Periodic thin interdigitated capacitor: capacitance per area and its response to changes

RESULT

Two combs of long, flat fingers interleave in the plane between two half-spaces. Each finger has width w, each gap has width s, and neighbouring fingers belong to opposite combs. The capacitance between the combs per area of the finger plane is

C/A = (ε₁ + ε₂) r / (2p),  r = K(k)/K(k′),  p = w + s,

k = sin(πw/2p),  k′ = √(1 − k²) = cos(πw/2p).

Here ε₁ and ε₂ are absolute permittivities, and K is the complete elliptic integral as a function of the modulus:

K(k) = ∫₀^{π/2} dθ / √(1 − k² sin²θ).

C is the charge on one comb divided by the full voltage V between the combs. The area A includes fingers and gaps.

Premises: the fingers are ideal conductors of zero thickness, the array is infinite and uniform along the fingers, the field is electrostatic, and each half-space is homogeneous, isotropic and linear.

QUESTION

Aluminium fingers on fused silica, with air above, have w = 3000 nm and s = 1000 nm, so w = 3s. In the model the aluminium is an equipotential sheet. The silica has an assumed relative permittivity of 3.8, and the air an assumed value of 1. In which direction, and by what factor, does C/A move under each of these separate changes?

(a) The finger width is doubled at fixed gap.
(b) The gap is halved at fixed finger width.
(c) The metallised fraction w/p is changed from 3/4 to 1/4 at fixed pitch p.
(d) The air is replaced by a second half-space of the same silica.

PREDICTION BY REASONING

Three properties of the result, proved below, are enough.

Scaling: r depends on w/s alone, so halving all lateral lengths doubles C/A.

Reciprocity: exchanging w and s turns r into 1/r.

Logarithmic growth: for s/p → 0, r approaches (2/π) ln(8p/πs). This form serves as the estimate of r here.

(a) Down. The charge per finger is proportional to r, and the number of fingers per area to 1/p. Doubling w takes p from 4s to 7s. The number of fingers per area drops to 4/7 of its value, while the estimate of r rises from 1.48 to 1.83. The predicted factor is (4/7)(1.83/1.48) = 0.709.

(b) Up. The ratio w/s becomes 6, as in (a), but every length is half as large as there. By scaling, the factor is twice that of (a), and the prediction is 1.42.

(c) Down. The new fingers are as wide as the old gaps, and the new gaps as wide as the old fingers. Reciprocity gives the factor 1/r² with the original r. Since w > s means k > k′, and K increases with its modulus, r > 1 and the factor is below 1. With the estimate of r it is 0.458.

(d) Up. The geometry and r stay the same, and the sum of the relative permittivities rises from 4.80 to 7.60. The factor is the ratio of these sums, 1.58, for any w and s.

CALCULATION

The original structure has k = 0.9239, K(k) = 2.400, K(k′) = 1.634 and r = 1.469. This gives C/A = 7.81 pF/mm². The full formula then gives:

(a) r = 1.831, C/A = 5.56 pF/mm², factor 0.712: a fall of 28.8 %.

(b) r = 1.831, C/A = 11.1 pF/mm², factor 1.42: a rise of 42.4 %.

(c) r = 0.6806, C/A = 3.62 pF/mm², factor 0.463: a fall of 53.7 %.

(d) r = 1.469, C/A = 12.4 pF/mm², factor 1.58: a rise of 58.3 %.

All four signs agree with the predictions, and the largest relative deviation of a predicted factor from the calculated one is 1.1 %. Changes (a) and (c) show that the response to finger width depends on what is held fixed. Here C/A falls when the fingers are widened at fixed gap, and it also falls when they are narrowed at fixed pitch.

The metallised fraction w/p is varied in the plot of C/A at fixed gap s = 1000 nm, at fixed finger width w = 3000 nm and at fixed pitch p = 4000 nm, with relative permittivities 1 and 3.8 throughout. The three curves cross at the original structure, and the points mark change (a) on the fixed-gap curve, (b) on the fixed-width curve and (c) on the fixed-pitch curve. At fixed finger width or pitch C/A rises over the whole plotted range, whereas at fixed gap it passes through a maximum.

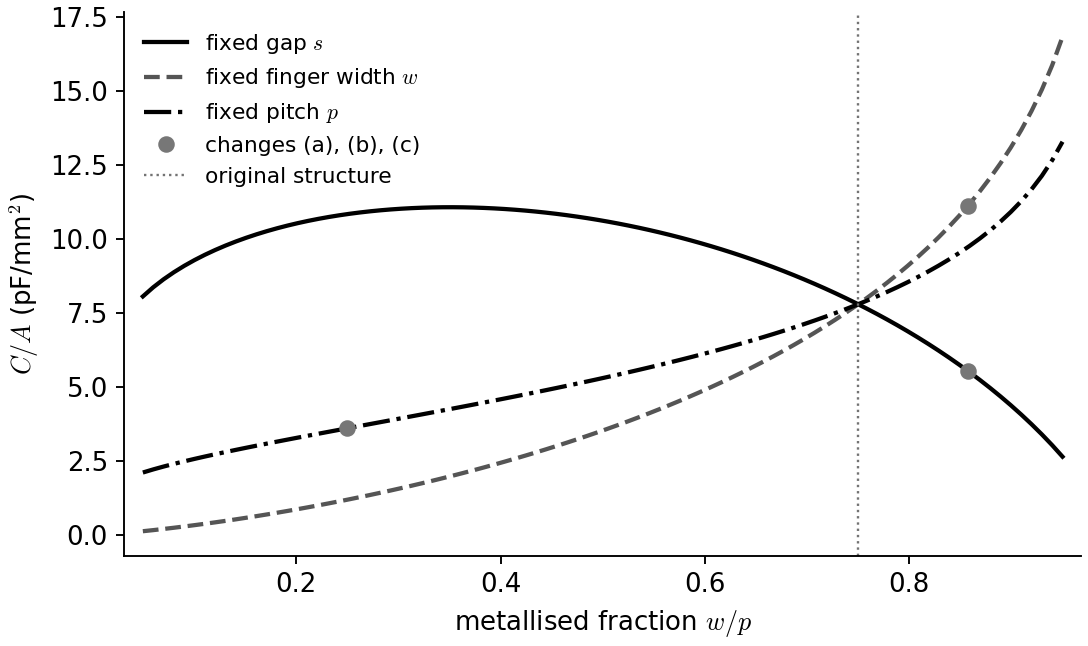

PROOF OF THE CAPACITANCE

1. Two dielectrics. Put the combs at +V/2 and −V/2 and the finger plane at y = 0. In a uniform medium the potential φ is even in y, so ∂φ/∂y = 0 in the gaps. The same φ satisfies the conditions for two different half-spaces: it is continuous, it has the right values on the fingers, and the normal displacement in each gap is zero from both sides. By uniqueness it is the potential there too. The two faces of a finger therefore carry charges proportional to ε₁ and ε₂.

2. One cell. Let x = 0 be the centre of a positive finger. Reflection in x = 0 leaves the array unchanged, so ∂φ/∂x = 0 on that line. Reflection in the mid-gap line x = p/2 exchanges the combs, so φ = 0 there. It is enough to solve the half-strip 0 < x < p/2, y > 0.

3. First map. With z = x + iy, the function t = sin(πz/p) takes the half-strip to the first quadrant. The half-finger becomes 0 < t < k, the gap becomes k < t < 1, the line φ = 0 becomes t > 1, and the line x = 0 becomes the positive imaginary axis.

4. Second map. Take

u = ∫₀^t dτ / √((k² − τ²)(1 − τ²)).

On the half-finger, τ = k sin θ turns the integral into K(k). Across the gap, τ² = 1 − k′² sin²θ gives a length K(k′), and the square root makes this step imaginary. Beyond t = 1, τ = 1/σ gives a length K(k), traversed backwards. The quadrant thus becomes a rectangle of width K(k) and height K(k′). Its bottom is the half-finger at V/2, its top is at zero potential, and no flux crosses its sides.

5. Charge. The field in the rectangle is uniform, and a conformal map preserves both potential difference and flux. One face of the half-finger, next to permittivity ε, carries the charge per length

ε (V/2) K(k)/K(k′).

Two halves and two faces give (ε₁ + ε₂) V r per finger. There is one positive finger in each distance 2p, so division by 2pV gives the stated C/A.

PROOF OF THE THREE PROPERTIES

Scaling: k depends on w/p alone, hence on w/s alone, and the remaining factor is 1/p.

Reciprocity: πs/2p = π/2 − πw/2p. Exchanging w and s therefore exchanges k and k′, and r becomes 1/r.

Logarithmic growth: for s/p → 0, k′ = sin(πs/2p) approaches πs/2p. In this limit K(k) − ln(4/k′) → 0, and K(k′) − π/2 vanishes as k′². Hence r − (2/π) ln(8p/πs) → 0.